Student: I want to understand one formula for ferromagnetic alloys: m = ⟨Zm⟩ + 2 n_sp, with Zm = 2 N_d↑ − Z. It takes a chemical composition and returns a magnetic moment. No exchange constant appears in it, and no band structure. Why should I believe it?

Lecturer: Let us fix the symbols first. m is the mean spin moment per atom in Bohr magnetons, with g = 2, at zero temperature, with all spins along one axis and the orbital moment set to zero. "Up" labels the majority electrons, and their moment counts as positive. Z is the number of valence electrons an atom brings: 9 for cobalt, 8 for iron, 3 for boron. N_d↑ is 5 for a late transition metal, and 0 for an early one or a metalloid. n_sp is the number of majority sp electrons per atom, averaged over the alloy. Angle brackets mean an average over the composition, ⟨A⟩ = Σ c_i A_i, where c_i is the atomic fraction of species i.

Student: And the alloy?

Lecturer: A model of cobalt-rich CoFe with an iron fraction x = 0.1, taken to be a strong ferromagnet, which means that its majority d states of late-metal origin are full. We assume n_sp = 0.3. Cobalt has Zm = 10 − 9 = 1 and iron has Zm = 10 − 8 = 2, so the formula gives

m = (1 − x)·1 + x·2 + 2 n_sp = 1 + x + 2 n_sp = 1.70.

This is the moment of the model. I will derive the formula twice. The first route counts states and takes the positions of the levels as given. The second minimises an energy and finds the full majority band as its outcome.

FIRST DERIVATION: COUNTING STATES

Student: Start with the counting.

Lecturer: Let N↑ and N↓ be the numbers of majority and minority valence electrons per atom, averaged over the alloy. The alloy as a whole is neutral, so

N↑ + N↓ = ⟨Z⟩.

The moment is the difference,

m = N↑ − N↓.

Substitute N↓ = ⟨Z⟩ − N↑ into the second line:

m = 2 N↑ − ⟨Z⟩.

Student: Does each atom have to be neutral for that?

Lecturer: No. Charge that moves from an iron atom to a cobalt atom leaves both averages N↑ + N↓ and ⟨Z⟩ unchanged. The step needs neutrality of the sample.

Student: Fine, but you have traded one unknown for another. You still need N↑.

Lecturer: Split it into d and sp parts, N↑ = D↑ + n_sp, where D↑ is the number of occupied majority d states per atom. The claim to prove is D↑ = ⟨N_d↑⟩.

Student: That is where I object. In an alloy the d orbitals of neighbouring atoms mix. A state spreads over cobalt, iron and whatever else is there. How can you assign 5 to one atom and 0 to another?

Lecturer: I count states of the whole alloy, not electrons on one atom. Take N atoms, of which N_L are late transition metals. Write the majority d Hamiltonian in an orthonormal basis of atomic d orbitals as

H = E + T.

E is diagonal and holds the orbital energies. T holds the hopping between atoms. Let w be the norm of T, that is, the largest absolute value among its eigenvalues. Now the premise about level positions, with E_F the Fermi energy:

late atoms: every majority d orbital energy lies below E_F − w;
early atoms: every majority d orbital energy lies above E_F + w;
metalloids: no valence d orbital, hence no entry in H.

Student: And then?

Lecturer: Weyl's inequality for Hermitian matrices. Sort the eigenvalues of E and of E + T in ascending order. The k-th eigenvalue of E + T differs from the k-th eigenvalue of E by at most w. The lowest 5 N_L eigenvalues of E are the orbital energies of the late atoms. Each lies more than w below E_F, so the corresponding eigenvalues of H lie below E_F. The remaining ones start more than w above E_F, so they stay above. At zero temperature the number of occupied majority d states is therefore 5 N_L, and per atom

D↑ = 5 N_L / N = ⟨N_d↑⟩.

Student: For any arrangement of the atoms?

Lecturer: For any arrangement that satisfies the premise, since the proof never used the positions of the atoms. Insert D↑ into the moment:

m = 2 (⟨N_d↑⟩ + n_sp) − ⟨Z⟩ = ⟨2 N_d↑ − Z⟩ + 2 n_sp = ⟨Zm⟩ + 2 n_sp.

That completes the first derivation.

Student: I would like to see the count survive some mixing.

Lecturer: Take a model chain of 12 sites with one orbital each, open ends, and a hopping of 1 between neighbours, which sets the energy unit. Put E_F at zero. Ten sites are late, with an assumed orbital energy of −3. Two sites inside the chain are early, at +3. The hopping matrix of an open chain has eigenvalues 2 cos(πk/13) with k = 1 to 12, so w is below 2 and the premise holds. Diagonalising the full matrix gives ten eigenvalues below zero. The tenth is −1.42 and the eleventh is 3.32.

Weyl's inequality, the step that fixes the count, is plotted here for this chain, with the late orbitals at −a, the early ones at +a, and the hopping held at 1. Its two bounds meet at E_F when a = 2, and for larger a they keep the tenth eigenvalue below E_F and the eleventh above it. The tenth drops below E_F somewhat before a = 2, so the premise is sufficient but not necessary, while near a = 0 it lies above E_F and the count of ten is lost.

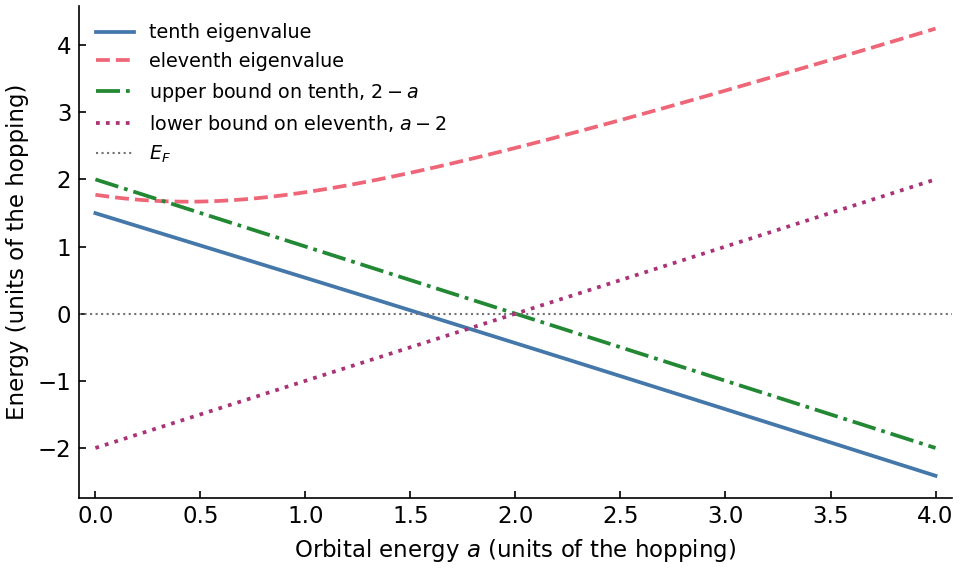

Student: But some of the charge in those ten states must sit on the early sites.

Lecturer: It does, and two sites show it. Let the late orbital have energy −a, the early one +a, and let the hopping be t. The eigenvalues are ±√(a² + t²). The projector on the lower state is

P = ½ [1 − H/√(a² + t²)],

because H² = (a² + t²)·1. Its diagonal element on the early site is

½ [1 − a/√(a² + t²)],

which equals 0.0257 for a = 3 and t = 1. The late site holds the rest, and the trace of P is 1. So the population of one site is fractional while the number of occupied states is whole. In the formula, 5 and 0 are contributions to that total.

Student: One more objection. The sp states mix with the d states as well, and the sp band crosses E_F. Your gap is gone.

Lecturer: The proof left that mixing out, and this is a premise. If you keep the mixing, you can define n_sp as N↑ − ⟨N_d↑⟩. The relation then follows from m = 2 N↑ − ⟨Z⟩ alone, but n_sp is a remainder and no longer a population of sp orbitals.

Student: Then with that definition the formula says nothing!

Lecturer: With that definition it is a change of variable from N↑ to n_sp. It predicts a moment once you supply n_sp. For the trend with composition you need one more premise, that n_sp stays constant as the composition changes. Then m = 1 + x + 2 n_sp gives dm/dx = 1: replacing one cobalt atom by one iron atom adds one Bohr magneton to the sample.

Student: To the iron atom?

Lecturer: To the sample. The derivation fixes the sum of the moments and leaves open how it is shared among the atoms.

Student: What if the majority d states are not quite full?

Lecturer: Let h majority d states per atom be empty, with n_sp held fixed. Then N↑ drops by h. Neutrality raises N↓ by h. The moment falls by 2h:

m = ⟨Zm⟩ + 2 n_sp − 2h.

SECOND DERIVATION: MINIMISING THE ENERGY

Student: In the first route you placed the majority levels below E_F by hand. Can you get the full majority band out of something?

Lecturer: Yes, from an energy. I also drop the formula m = 2 N↑ − ⟨Z⟩ and build the moment from d and sp parts. All quantities are per atom. Let L be the fraction of late atoms. Their d states form a band with 5L states per spin, spread evenly over a width W, so the density of states per spin is ρ = 5L/W. The d states of early atoms, if there are any, lie higher and are empty for both spins. The sp band has a constant density of states s per spin, and its bottom lies at δ above the bottom of the d band before exchange is added.

Student: What are the variables?

Lecturer: Three. S is the total number of sp electrons, q is the sp moment, and p is the d moment. Neutrality then fixes the number of d electrons, n = ⟨Z⟩ − S. The spin populations are

d: (n + p)/2 and (n − p)/2;
sp: (S + q)/2 and (S − q)/2.

Filling a band of constant density ρ from zero with N electrons reaches the energy N/ρ, and the band energy is ∫ ρε dε from 0 to N/ρ, which is N²/(2ρ). For the two d spin channels together,

[(n + p)² + (n − p)²]/(8ρ) = (n² + p²)/(4ρ).

The sp band gives (S² + q²)/(4s) + δS in the same way.

Student: So far polarisation costs energy.

Lecturer: Exchange pays for it. Add −J p²/4 for exchange within the d shell, and + K p q/2 for a coupling between d and sp moments, with J and K positive. The total is

E = (n² + p²)/(4ρ) + (S² + q²)/(4s) + δS − J p²/4 + K p q/2.

Minimise in stages: first over q, then over p, and last over S.

Student: Over q first, then.

Lecturer: Set the derivative to zero: q/(2s) + K p/2 = 0, so

q = −K s p.

The second derivative 1/(2s) is positive, so this is a minimum. The two terms with q then sum to K² s p²/4 − K² s p²/2 = −K² s p²/4. What remains is

E = n²/(4ρ) + S²/(4s) + δS − A p²/4, with A = J + K² s − 1/ρ.

Student: If A is positive, the energy falls without limit as p grows.

Lecturer: It would, but the band has a finite number of states. A spin channel holds at most 5L electrons, so (n + |p|)/2 ≤ 5L, which gives

|p| ≤ 10L − n.

For A > 0 and a d band at least half full, n ≥ 5L, the minimum lies at this limit. We call the direction of p "up", so

p = 10L − n = 10L − ⟨Z⟩ + S.

The majority d band is full. This is the strong ferromagnet, now obtained from A > 0.

Student: Your d moment contains S, and the formula contains n_sp. Also, your sp electrons point against the d moment. That should spoil the result.

Lecturer: Add the two moments and watch S and q combine:

m = p + q = 10L − ⟨Z⟩ + S + q.

The number of majority sp electrons is n_sp = (S + q)/2. Hence

m = 10L − ⟨Z⟩ + 2 n_sp.

Late atoms have N_d↑ = 5 and the others have 0, so 10L = ⟨2 N_d↑⟩ and

m = ⟨2 N_d↑ − Z⟩ + 2 n_sp = ⟨Zm⟩ + 2 n_sp.

The sp polarisation is absorbed in the fact that n_sp counts majority electrons and not half of all sp electrons.

Student: You held S fixed. Charge could flow between the d and sp bands while the moment forms.

Lecturer: That is the last stage. The relation holds at each S for which the two inner minima are reached, so it holds at the S that the energy selects. Insert p = 10L − ⟨Z⟩ + S:

F(S) = (⟨Z⟩ − S)²/(4ρ) + S²/(4s) + δS − A (10L − ⟨Z⟩ + S)²/4.

Its second derivative is (1/ρ + 1/s − A)/2. If that is positive, F has a single minimum, where

δ = (n/ρ − S/s + A p)/2.

Student: And if at some other S the inner minima are out of reach, because a population would turn negative?

Lecturer: Then the true energy at that S is not below F(S). A restriction on q can raise the minimum over q but cannot lower it, and |p| never exceeds 10L − n. So F bounds the energy from below at every S. If the inner minima are reached where F is smallest, that point is the minimum of the whole problem.

Student: Put in numbers for the CoFe model.

Lecturer: Here L = 1 and ⟨Z⟩ = 8.90. Assume W = 4 eV, J = 1 eV, K = 0.5 eV and s = 0.2 per eV. Then 1/ρ = 0.800 eV and A = 0.250 eV, which is positive. I choose δ so that the majority sp number takes the assumed value n_sp = 0.3. With q = −K s p, the sum p + q is p (1 − K s), and so

p = (10 − ⟨Z⟩ + 2 n_sp)/(1 − K s) = 1.89,
q = −K s p = −0.189,
S = 2 n_sp − q = 0.789.

The required offset is δ = 1.51 eV. The d band holds n = 8.11 electrons, more than half of its 10 states, and both sp populations are positive: 0.3 up and 0.489 down. The second derivative of F is positive too. Minimising F numerically at this δ returns the same S, and p + q = 1.70, the value from the counting formula.

Student: Is that state in equilibrium? The three partly filled bands need one Fermi level.

Lecturer: Differentiate E with respect to each population. The highest occupied levels are

minority d: (n − p)/(2ρ) + J p/2 − K q/2 = 3.48 eV,
majority sp: δ + (S + q)/(2s) + K p/2 = 3.48 eV,
minority sp: δ + (S − q)/(2s) − K p/2 = 3.48 eV.

They agree. The top of the majority d band lies at W − J p/2 + K q/2 = 3.01 eV, which is 0.472 eV below that level. So no electron gains energy by leaving the majority d band.

WHAT EACH ROUTE ASSUMES

Student: Then tell me what I have bought with each derivation.

Lecturer: Both use a neutral sample, zero temperature, collinear spins, g = 2, no orbital moment, and separate d and sp populations.

The first route assumes in addition:
– majority d orbital energies of late atoms more than w below E_F, and those of early atoms more than w above it;
– nothing about the shape of the bands, the minority states or the form of the exchange energy.

The second route assumes in addition:
– constant densities of states for the d and sp bands;
– an exchange energy quadratic in the moments, with A > 0;
– a late-atom d band at least half full, early-atom d states empty for both spins, and 1/ρ + 1/s > A;
– nothing about where the majority d band ends up relative to E_F, since this follows from the minimum.

Student: So the first is general about bands and takes strong ferromagnetism as its input, while the second explains strong ferromagnetism within a narrower model.

Lecturer: Yes. Neither route computes n_sp from the composition alone. In the first it is an input, and in the second it depends on δ, s and K.

Student: Let me try the formula on a free layer with boron. I replace a fraction y = 0.2 of all atoms in the CoFe model by boron and keep n_sp = 0.3. Boron has Zm = 0 − 3 = −3. So

m = (1 − y)(1 + x) − 3y + 2 n_sp = 0.880.

Boron carries no d moment of its own. Why does it count as minus three?

Lecturer: Its three valence electrons enter the total. The full majority d band cannot take them, and n_sp is held fixed, so they go to minority states and each lowers the moment by one. The replaced host atom also takes its own 1 + x with it, on average. Together the slope is dm/dy = −(4 + x).

Student: And for a film without boron, how do I get from m to a magnetisation?

Lecturer: Multiply by the Bohr magneton and the number of atoms per volume. With an assumed density of 90 atoms per nm³, the CoFe model has M = m μ_B n_at = 1.42 × 10⁶ A/m, or μ₀M = 1.78 T. In a laterally infinite film magnetised uniformly along its normal, the normal component of B is continuous and vanishes outside. Inside, therefore, μ₀H = −μ₀M, and the demagnetising field has the magnitude just computed. At fixed atomic density it follows the composition through m = ⟨Zm⟩ + 2 n_sp.